## Phase variance from width errors: a guide with two widths

Consider one mode of vacuum wavenumber $k_0=2\pi/\lambda$ that follows the local waveguide width without reflection or loss. Its effective index is taken to be linear in the width error $\delta w(z)$, so the phase error after a length $L$ is

$$\phi=\kappa\int_0^L\delta w(z)\,dz,\qquad \kappa=k_0\frac{dn_{\rm eff}}{dw}.$$

Let $\delta w$ be stationary with zero mean and

$$\langle\delta w(z)\,\delta w(z')\rangle=s^2e^{-|z-z'|/L_c},\tag{1}$$

where brackets average over an ensemble of guides. Define $x=L/L_c$ and $b=\kappa sL_c$.

### General statement

The variance $\sigma_\phi^2=\langle\phi^2\rangle$ is $\kappa^2$ times the double integral of (1). Collecting pairs of points with separation $u$ gives

$$\sigma_\phi^2=2\kappa^2s^2\int_0^L(L-u)\,e^{-u/L_c}\,du=2\kappa^2s^2L_c^2\left[\frac{L}{L_c}-1+e^{-L/L_c}\right].\tag{2}$$

For $L\ll L_c$ the bracket tends to $x^2/2$ and $\sigma_\phi^2\simeq(\kappa sL)^2$. For $L\gg L_c$ its leading term is $x$ and $\sigma_\phi^2\simeq2\kappa^2s^2L_cL$.

### Two-state model

Let $\delta w$ take the two values $\pm s$, equally probable at the input, and flip sign at random with rate $1/(2L_c)$ per unit length. The number $N$ of flips over a distance $u$ is Poisson distributed with mean $u/(2L_c)$. Hence $\langle(-1)^N\rangle=e^{-u/L_c}$, which reproduces (1).

Let $a_\pm(x)$ be the mean of $e^{i\phi}$ over guides ending in state $\pm s$, multiplied by the probability of that state. Propagation advances the phase, and flips exchange the states:

$$\frac{d}{dx}\begin{pmatrix}a_+\\a_-\end{pmatrix}=\begin{pmatrix}-\tfrac12+ib&\tfrac12\\ \tfrac12&-\tfrac12-ib\end{pmatrix}\begin{pmatrix}a_+\\a_-\end{pmatrix},\qquad a_\pm(0)=\tfrac12.$$

The mean field $G=\langle e^{i\phi}\rangle=a_++a_-$ and the difference $D=a_+-a_-$ obey $G'=ibD$ and $D'=-D+ibG$. Eliminating $D$,

$$G''+G'+b^2G=0,\qquad G(0)=1,\quad G'(0)=0.\tag{3}$$

For $|b|<1/2$ the solution is

$$G=e^{-x/2}\left[\cosh\frac{qx}{2}+\frac1q\sinh\frac{qx}{2}\right],\qquad q=\sqrt{1-4b^2}.\tag{4}$$

To extract the variance, insert $G=1-b^2g(x)+O(b^4)$ into (3). Then $g''+g'=1$ with $g(0)=g'(0)=0$, so $g=x-1+e^{-x}$. Since $\phi$ is proportional to $b$, the $b^2$ term of $\langle e^{i\phi}\rangle$ is $-\sigma_\phi^2/2$. Therefore

$$\sigma_\phi^2=2b^2\left(x-1+e^{-x}\right)$$

for any $b$, which is (2).

Gaussian width errors obeying (1) have the same variance, but their phase is Gaussian and their mean field is $G_{\rm Gauss}=e^{-\sigma_\phi^2/2}$. At large $x$ this decays at the rate $b^2$ per correlation length. Equation (4) decays at the rate $r=(1-q)/2$, which satisfies $r=b^2+r^2$ and is therefore larger. The correlation function fixes the phase variance but leaves the mean field undetermined.

### A silicon delay line

Take a model silicon delay line with $L$ = 1 cm and $L_c$ = 100 µm at $\lambda$ = 1550 nm. Assume $s$ = 1 nm and $dn_{\rm eff}/dw$ = 0.001 nm⁻¹. Then $b$ = 0.405 and $q$ = 0.585. The table gives the rms phase from (2), its two limiting forms, and the mean fields.

| $L$ (µm) | $\sigma_\phi$ (rad) | $\kappa sL$ (rad) | $\kappa s\sqrt{2L_cL}$ (rad) | $G$, two states | $G_{\rm Gauss}$ |
|---|---|---|---|---|---|
| 10 | 0.0399 | 0.0405 | 0.181 | 0.9992 | 0.9992 |
| 100 | 0.348 | 0.405 | 0.573 | 0.9403 | 0.9413 |
| 1000 | 1.72 | 4.05 | 1.81 | 0.170 | 0.228 |
| 10000 | 5.70 | 40.5 | 5.73 | 1.35 × 10⁻⁹ | 8.61 × 10⁻⁸ |

The short-length form differs from $\sigma_\phi$ by 1.7% for the shortest guide, and the long-length form differs from it by 0.50% for the full line. For the full line both models give $\sigma_\phi^2$ = 32.5 rad², an rms phase error larger than $\pi$, while their mean fields differ by a factor of 64.

The comparison of (4) with $G_{\rm Gauss}=e^{-\sigma_\phi^2/2}$ is plotted against $L$ on a logarithmic vertical axis, with $L_c$ = 100 µm and $b$ = 0.405 held fixed. The two mean fields start together, but for $L\gg L_c$ they follow straight lines of different slope, decaying at the rates $r$ = 0.207 (two states) and $b^2$ = 0.164 (Gaussian) per correlation length. Their ratio therefore grows exponentially along the line, although the phase variance is the same in both models at every length.

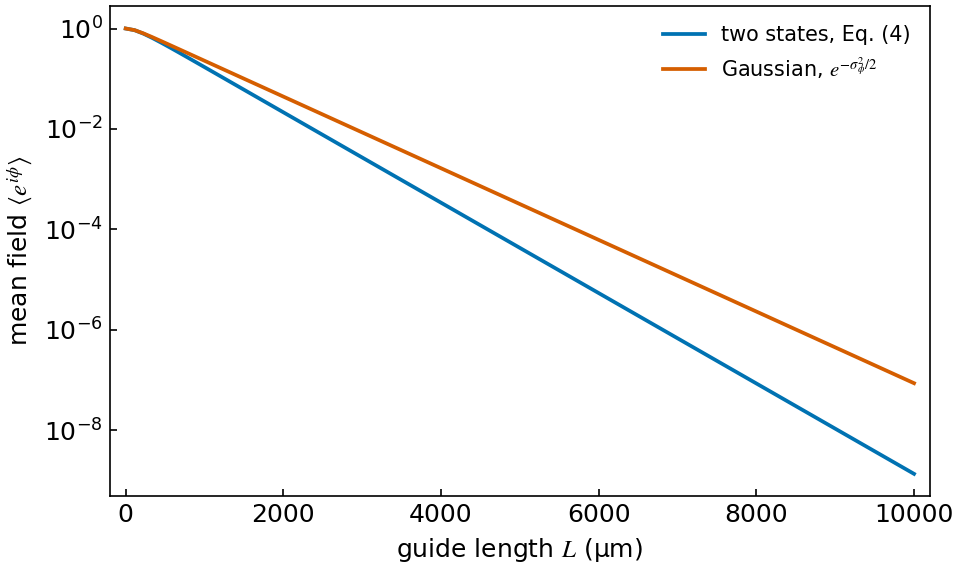

